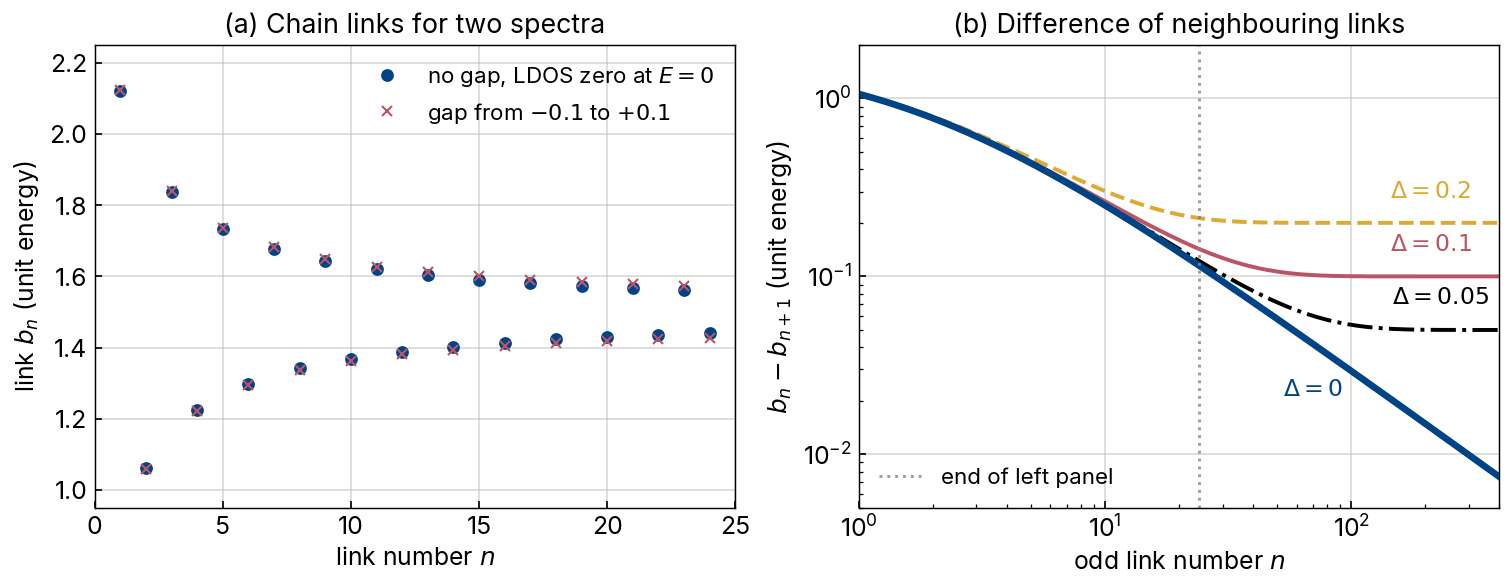

**(a), right edge.** The recursion method maps a local density of states (LDOS) onto a chain with hoppings $b_n$. Both model spectra are symmetric and end at $\pm3$. Compare the last dots with the last crosses: the two rows are still closing in both cases. Is there a true gap, or only a zero at $E=0$? The test is to compute more links.

**(b), blue line, far right.** The tail falls roughly as $3/n$, because this LDOS vanishes as $E^2$. A linear zero would halve the height but keep the slope.

**(b), the plateaus.** A chain of strictly alternating links has band edges at plus and minus their difference. Each plateau therefore sits at $\Delta$, half the full gap.

**(b), black against blue.** To plan the run, find the $n$ where black stands twice as high as blue. Repeat with the salmon curve: twice the $\Delta$, about half the $n$. For $\Delta=0.025$, double your black reading. In a three-dimensional lattice, work grows as $n^4$, so that doubling costs 16 times as much.

**(b), your own last point.** With all chain site energies zero, the spectrum is symmetric. Keep the cluster boundary out of reach, then compare your last difference with that at half the $n$. Unchanged favours a gap; halved favours a zero, though a smaller gap may still hide.